Student: The formula for floating bitlines says that charge injected on one line shifts all the others, by an amount that falls by a fixed factor per line. Yet it contains no capacitance between lines two apart. Why should I trust it for the range of the coupling?

Lecturer: Let us find where that omission enters, and then undo it. Take an infinite array of identical bitlines, numbered by n, each an equipotential and each left floating after precharge. All capacitances are linear. Each line has C₀ > 0 to fixed nodes, its connected cell included, and Cc > 0 to each adjacent line. Put a charge q on line 0 and call the resulting voltage changes vₙ, with vₙ → 0 far away. Charge conservation on line n reads

C₀vₙ + Cc(2vₙ − vₙ₋₁ − vₙ₊₁) = q δₙ₀,   (1)

where δₙ₀ is 1 for n = 0 and zero otherwise. The assumption sits in the bracket, which reaches one line to each side and no farther.

Student: And that forces a single exponential?

Lecturer: Yes. Write A = C₀ + 2Cc and S = √(A² − 4Cc²) = √(C₀(C₀ + 4Cc)). Away from line 0, the trial form vₙ ∝ L^|n| gives Cc(L + 1/L) = A. The two roots are reciprocal, so one decays and the other is excluded. The equation for line 0 becomes (A − 2CcL)v₀ = Sv₀ = q, and therefore

vₙ = (q/S) L^|n|,   L = (A − S)/(2Cc).   (2)

Put L = e^(−κ), so that cosh κ = A/(2Cc) and sinh κ = S/(2Cc). The range, meaning the number of pitches over which the distant disturbance falls by a factor e, is λ = 1/κ.

Student: Now let some field pass over the neighbour and end on the line beyond it.

Lecturer: That is a capacitance C₂ > 0 between lines two apart, and it adds C₂(2vₙ − vₙ₋₂ − vₙ₊₂) to the left side of (1). We keep the other premises and take the capacitances across three or more pitches to be zero. The left side now multiplies a pattern e^(ikn) by

D(k) = D₀(k) + 4C₂ sin²k,   D₀(k) = A − 2Cc cos k.

The source δₙ₀ contains all k with equal weight, so

vₙ = q⟨cos(nk)/D⟩,   (3)

where ⟨ ⟩ is the average over k from −π to π. For C₂ = 0 this must reproduce (2), which tells us that ⟨cos(nk)/D₀⟩ = L^|n|/S.

Student: You are about to expand in C₂. But D₀ drops to C₀ at k = 0. However large Cc is, won't you need C₂ small compared with C₀?

Lecturer: No, because the added term vanishes at k = 0. Since sin²k ≤ 2(1 − cos k), the ratio 4C₂ sin²k/D₀ stays below 4C₂/Cc at every k. The geometric series for 1/D thus converges if 4C₂ < Cc, whatever C₀ is. Using 2Cc cos k = A − D₀, its first-order term is

−4C₂ sin²k/D₀² = (C₂/Cc²)(1 − 2(A/D₀) + S²/D₀²).

Multiply by cos(nk) and average. The constant gives δₙ₀, and we know the average with 1/D₀. The average with 1/D₀² is minus its derivative with respect to C₀. With ∂S/∂C₀ = A/S and ∂κ/∂C₀ = 1/S,

⟨cos(nk)/D₀²⟩ = L^|n| (|n|/S² + A/S³).

Collect the terms and divide by (2). The first correction is

Δvₙ/vₙ = (C₂/Cc²)(S|n| − A + Sδₙ₀).   (4)

Student: That is positive for distant lines. How can adding capacitance make a voltage larger?

Lecturer: Sum the charge equations over all lines. The coupling terms cancel, leaving C₀Σvₙ = q with or without C₂, so what some lines lose, others gain. By (4), lines 0 and ±1 each change by the fraction (C₂/Cc²)(S − A) = −2LC₂/Cc. Lines with |n| > A/S gain.

Student: But (4) grows without bound with |n|. I would not call that a small correction.

Lecturer: The growing part is the first term of a changed exponent. Define η = C₂S/Cc². To first order in C₂, L^|n|(1 + η|n|) equals e^(−(κ − η)|n|). The linear form (4) therefore needs η|n| ≪ 1, while the decay constant itself falls from κ to κ − η. The range grows, to first order, by

Δλ/λ = η/κ = (2C₂/Cc)(sinh κ)/κ.   (5)

Because sinh κ > κ, this exceeds 2C₂/Cc. It tends to 2C₂/Cc as Cc/C₀ becomes large, since κ then tends to zero.

Student: I want a check that does not rest on the expansion.

Lecturer: D is quadratic in cos k, so it factorises:

D = 4C₂(a − cos k)(b + cos k),

a = (Z − Cc)/(4C₂),   b = (Z + Cc)/(4C₂),   Z = √(Cc² + 4C₂(A + 4C₂)).

From D(0) = C₀ > 0 we have a > 1, and b is larger than a. Partial fractions give

1/D = [1/(a − cos k) + 1/(b + cos k)]/(2Z).

Each fraction has the form of 1/D₀, the second after a shift of k by π, which brings a factor (−1)ⁿ. With cosh α = a and cosh β = b, both α and β positive, (3) becomes

vₙ = [q/(2Z)] [e^(−α|n|)/sinh α + (−1)ⁿ e^(−β|n|)/sinh β].   (6)

Since β > α, the alternating part dies out faster, and the range is 1/α.

Student: How much does this matter for bitlines with silicon nitride spacers, where Cc is large? I would expect Cc to swamp C₂.

Lecturer: Take a model in which the spacer fills the gap between adjacent lines. Assume a relative permittivity εᵣ = 7, a gap s = 10 nm, a line height h = 50 nm and a length ℓ = 40 µm. Treating the facing walls as parallel plates gives Cc = εᵣε₀hℓ/s = 12.4 fF, with ε₀ the vacuum permittivity. Assume also C₀ = 10 fF and C₂ = 0.5 fF, and inject q = 4 fC. The numbers that follow belong to this model.

Here C₂ is 4.0% of Cc, which meets the convergence condition. We find L = 0.419, A/S = 1.43 and η = 0.0794. The voltages, and their changes relative to (2), are:

n | vₙ from (2), mV | vₙ from (6), mV | change from (4), % | change from (6), %
0 | 164 | 159 | -3.4 | -3.2
1 | 68.6 | 66.4 | -3.4 | -3.2
2 | 28.7 | 30.0 | 4.6 | 4.2
3 | 12.0 | 13.4 | 12.5 | 11.5
5 | 2.11 | 2.70 | 28.4 | 27.9
10 | 0.0272 | 0.0489 | 68.1 | 79.9

The change reverses sign between lines 1 and 2, as A/S predicts. At line 10, η|n| has reached 0.79, and (4) falls short of the full change. The range is 1.15 pitches without C₂ and 1.25 pitches with it. That is an increase of 8.5%, against 9.1% from (5), and more than twice the fraction C₂/Cc.

Student: Then why not absorb C₂ into a slightly larger Cc and keep (2)?

Lecturer: Because the ratio v₁/v₀ does not move. Put t = tanh(α/2) and u = tanh(β/2). Equation (6) gives

v₀ − v₁ = q(1 − tu)/(2Zu),   v₀ + v₁ = q(1 − tu)/(2Zt).

Since t² = (a − 1)/(a + 1) and u² = (b − 1)/(b + 1),

(v₀ − v₁)/(v₀ + v₁) = t/u = √(D(0)/D(π)) = √(C₀/(C₀ + 4Cc)).

This does not contain C₂, so v₁/v₀ = L for any C₂. Far from line 0, however, the ratio of successive voltages tends to e^(−α). In the model these two ratios are 0.419 and 0.448. Equation (2) has one ratio for both, so no choice of C₀ and Cc reproduces them together.

Student: So reading the voltages on the charged line and its neighbour gives me the right L, and still the wrong range.

Lecturer: Yes. In this model, line 10 carries 1.86 times the voltage that you would extrapolate from those two readings with a single exponential.

The plot below shows the range as C₂ is varied, with C₀ = 10 fF and Cc = 12.4 fF held fixed. The true range 1/α grows with C₂, and the first-order result (5) follows it closely up to the model value of 0.5 fF but increasingly overestimates it beyond. The range you would infer from v₁/v₀ stays at 1.15 pitches throughout, so those two readings give no sign of the growth.

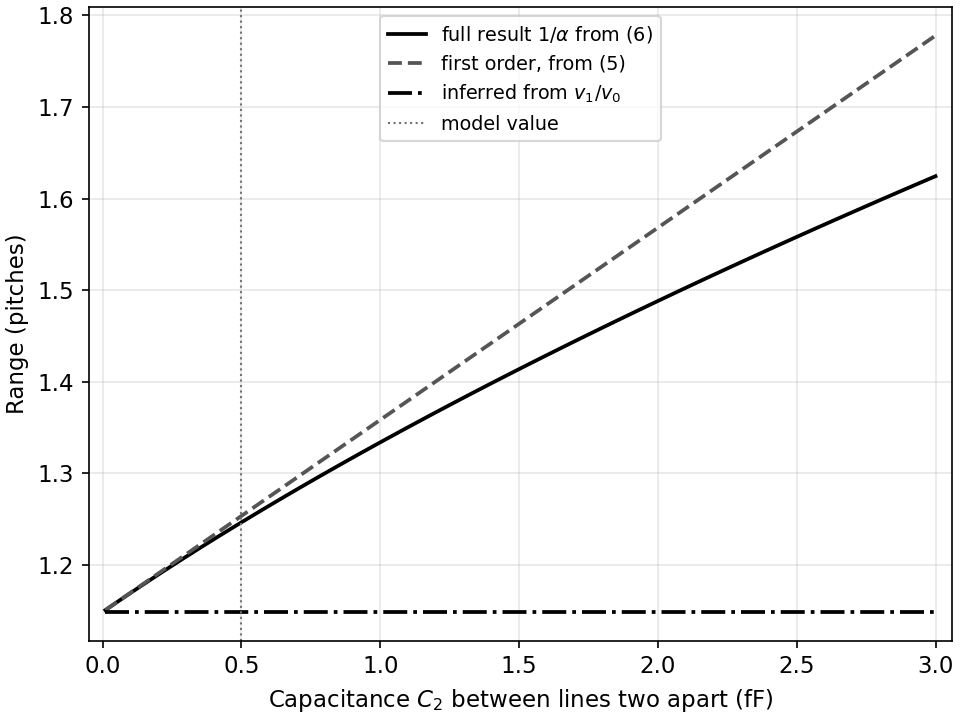

